# The electron–electron cusp and the Schmidt–Moskowitz three-body terms

## Conventions

Use atomic units, a nucleus fixed at the origin, and $\Psi=De^J$, where the Slater part $D$ carries the nuclear cusp. For a pair $i,j$ write $x=|\mathbf r_i|$, $y=|\mathbf r_j|$, $\mathbf s=\mathbf r_i-\mathbf r_j$ and $s=|\mathbf s|$. For any distance define $\bar r=r/(1+br)$ with $b>0$.

The 7-term set of the Boys–Handy expansion is $J=\sum_i\chi(r_i)+\sum_{i<j}u(s)$, with

$$\chi=c_2\bar r^2+c_3\bar r^3+c_4\bar r^4,\qquad u=\gamma\bar s+d_2\bar s^2+d_3\bar s^3+d_4\bar s^4 .$$

The 9-term set adds, for each pair,

$$w=e_1\bar x^2\bar y^2+e_2(\bar x^2+\bar y^2)\bar s^2 .$$

For opposite spins, Kato's cusp condition fixes the direction-averaged slope of $J$ at $s=0$ to $1/2$, so $\gamma=1/2$.

The term $w$ preserves both cusps. At fixed pair midpoint it has no term linear in $s$, because $\bar x^2\bar y^2$ is even in $\mathbf s$ and $\bar s^2$ starts at $s^2$. As $x\to0$, its linear term is proportional to $\mathbf r_i\cdot\mathbf r_j$, which averages to zero over directions.

Throughout, take $c_3=2bc_2$. This removes the $r^3$ term of $\chi$:

$$\chi=a_2r^2+a_4r^4+O(r^5),\qquad a_2=c_2,\quad a_4=c_4-3b^2c_2 .$$

## One iteration

Start from the 7-term $J$ and form $J_{\rm new}=J-\tau E_L$, with step $\tau$, local energy $E_L=H\Psi/\Psi$ and $H=-\tfrac12\sum_i\nabla_i^2+V$.

> **Predict.** Which part of $E_L$ multiplies $\chi$ by $u$?

It is $-\tfrac12\sum_i|\nabla_iJ|^2$. Its cross term adds $\tau T$ to $J$ for each pair, where

$$T=u'(s)\,\hat{\mathbf s}\cdot\left[\nabla\chi(\mathbf r_i)-\nabla\chi(\mathbf r_j)\right].\tag{1}$$

The results below concern this contribution to $J_{\rm new}$. The law of cosines, $2\,\mathbf r_i\cdot\mathbf s=x^2+s^2-y^2$, gives

$$T=\frac{u'(s)}{2s}\left[\frac{\chi'(x)}{x}(x^2+s^2-y^2)+\frac{\chi'(y)}{y}(y^2+s^2-x^2)\right].\tag{2}$$

Insert $\chi'/r=2a_2+4a_4r^2+O(r^3)$:

$$T=2a_2\,s\,u'(s)+2a_4\frac{u'(s)}{s}P+\dots,\qquad P=(x^2-y^2)^2+s^2(x^2+y^2).\tag{3}$$

The first term depends on $s$ alone. The three-body terms of lowest total degree in $x,y,s$ therefore come from the second.

## Where the assumption enters

**Assume $u'(0)=0$**: omit $\gamma\bar s$ when evaluating $T$, and call the result $T_0$.

> **Predict.** Which products of distances survive at lowest degree?

Now $u'/s\to2d_2$, and the second term of (3) begins with

$$4a_4d_2\left[x^4+y^4-2x^2y^2+s^2(x^2+y^2)\right].$$

The terms $x^4$ and $y^4$ are one-body. Since $\bar r=r+O(r^2)$, barring each distance leaves degree four unchanged. The rest, multiplied by $\tau$, then becomes $w$, with

$$e_1=-8\tau a_4d_2,\qquad e_2=4\tau a_4d_2 .\tag{4}$$

These are the two terms that extend the 7-term set to the 9-term set. The assumption was needed to keep $u'/s$ finite at $s=0$.

## Dropping the assumption

Restore $\gamma\bar s$. Because $T$ is linear in $u$, it becomes $T_0+\Delta T$. The bracket in (2) and the factor $d\bar s/ds$ cancel in the ratio, so wherever $T_0\ne0$,

$$\rho=\frac{\Delta T}{T_0}=\frac{\gamma}{2d_2\bar s+3d_3\bar s^2+4d_4\bar s^3}.\tag{5}$$

> **Predict.** Is the first new three-body term of higher or lower degree than $w$?

Lower. Now $u'/s$ begins with $\gamma/s$, so (3) gives a term of degree three:

$$\Delta T_3=2a_4\gamma\left[s(x^2+y^2)+\frac{(x^2-y^2)^2}{s}\right].$$

The triangle inequality $|x-y|\le s$ makes it vanish as $s\to0$.

> **Predict.** Does it vanish fast enough to preserve the cusp?

It is linear in $s$, so it contributes a slope. To find that slope for the full $\chi$, put $\mathbf r_{i,j}=\mathbf R\pm\mathbf s/2$ in (1) and expand:

$$T=\gamma s\,(\hat{\mathbf s}\cdot\nabla)^2\chi(\mathbf R)+O(s^2).$$

The direction average of $\hat s_k\hat s_l$ is $\delta_{kl}/3$. Adding $\tau T$ thus changes the averaged slope by $\delta\gamma$, where

$$\frac{\delta\gamma}{\gamma}=\frac{\tau}{3}\nabla^2\chi(R)=\frac{\tau}{3}\left[\chi''(R)+\frac{2\chi'(R)}{R}\right].\tag{6}$$

At the nucleus this tends to $2\tau c_2$.

## Size in lithium

Model the opposite-spin $1s$ pair of Li ($1s^22s$) by independent electrons in orbitals $e^{-\zeta r}$. Assume, in atomic units, $\zeta$ = 2.7, $b$ = 1, $c_2$ = −0.25, $d_2$ = 0.4, $\tau$ = 0.1, $c_4$ = 0, $d_3$ = 0 and $d_4$ = 0. The numbers below belong to this model. Equation (4) gives $e_1$ = −0.240 and $e_2$ = 0.120.

The orbital has $\langle r^2\rangle=3/\zeta^2$, and $\langle\mathbf r_i\cdot\mathbf r_j\rangle=0$ gives $\langle s^2\rangle=6/\zeta^2$. Take the root-mean-square distances, $x=y$ = 0.642 bohr and $s$ = 0.907 bohr.

> **Predict.** Which is larger there, the retained term or the correction?

The unexpanded formula (2) gives $T_0$ = −0.0233 hartree and $\Delta T$ = −0.0306 hartree. The correction is larger, with $\rho$ = 1.31. By (5), $\rho$ is independent of $\tau$ and $\chi$, and it exceeds one for $s<\gamma/(2d_2-b\gamma)$ = 1.67 bohr.

> **Predict.** Can readjusting the nine coefficients reproduce the correction?

Equation (6) gives a slope change of −5 % for a pair meeting at the nucleus and −1.77 % at $R$ = 0.642 bohr. Changing $\gamma$ shifts the slope equally at every $R$, and the other eight terms leave it unchanged. No choice of the nine coefficients therefore reproduces this position-dependent slope. The 9-term set with $\gamma=1/2$ keeps Kato's condition, which adding the full $\tau T$ to $J$ would violate.

How far is the slope change from the constant shift that readjusting $\gamma$ can supply? The curve shows $\delta\gamma/\gamma$ from (6) against $R$ for the lithium model, with $\tau$ = 0.1, $b$ = 1, $c_2$ = −0.25 and $c_4$ = 0: it starts at −5 % at the nucleus and fades toward zero farther out. A constant shift matched at the root-mean-square radius, $R$ = 0.642 bohr, is the horizontal line at −1.77 %, which lowers the slope too little for pairs meeting closer in and too much for pairs meeting farther out.

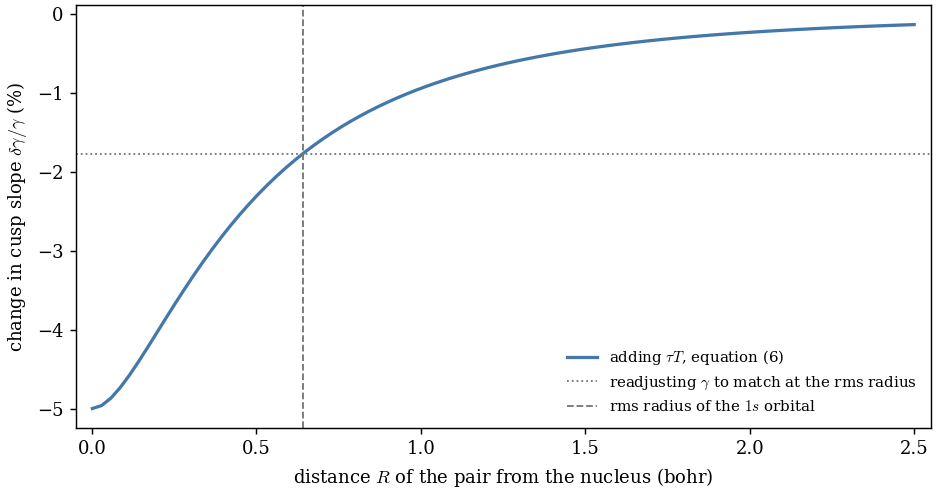

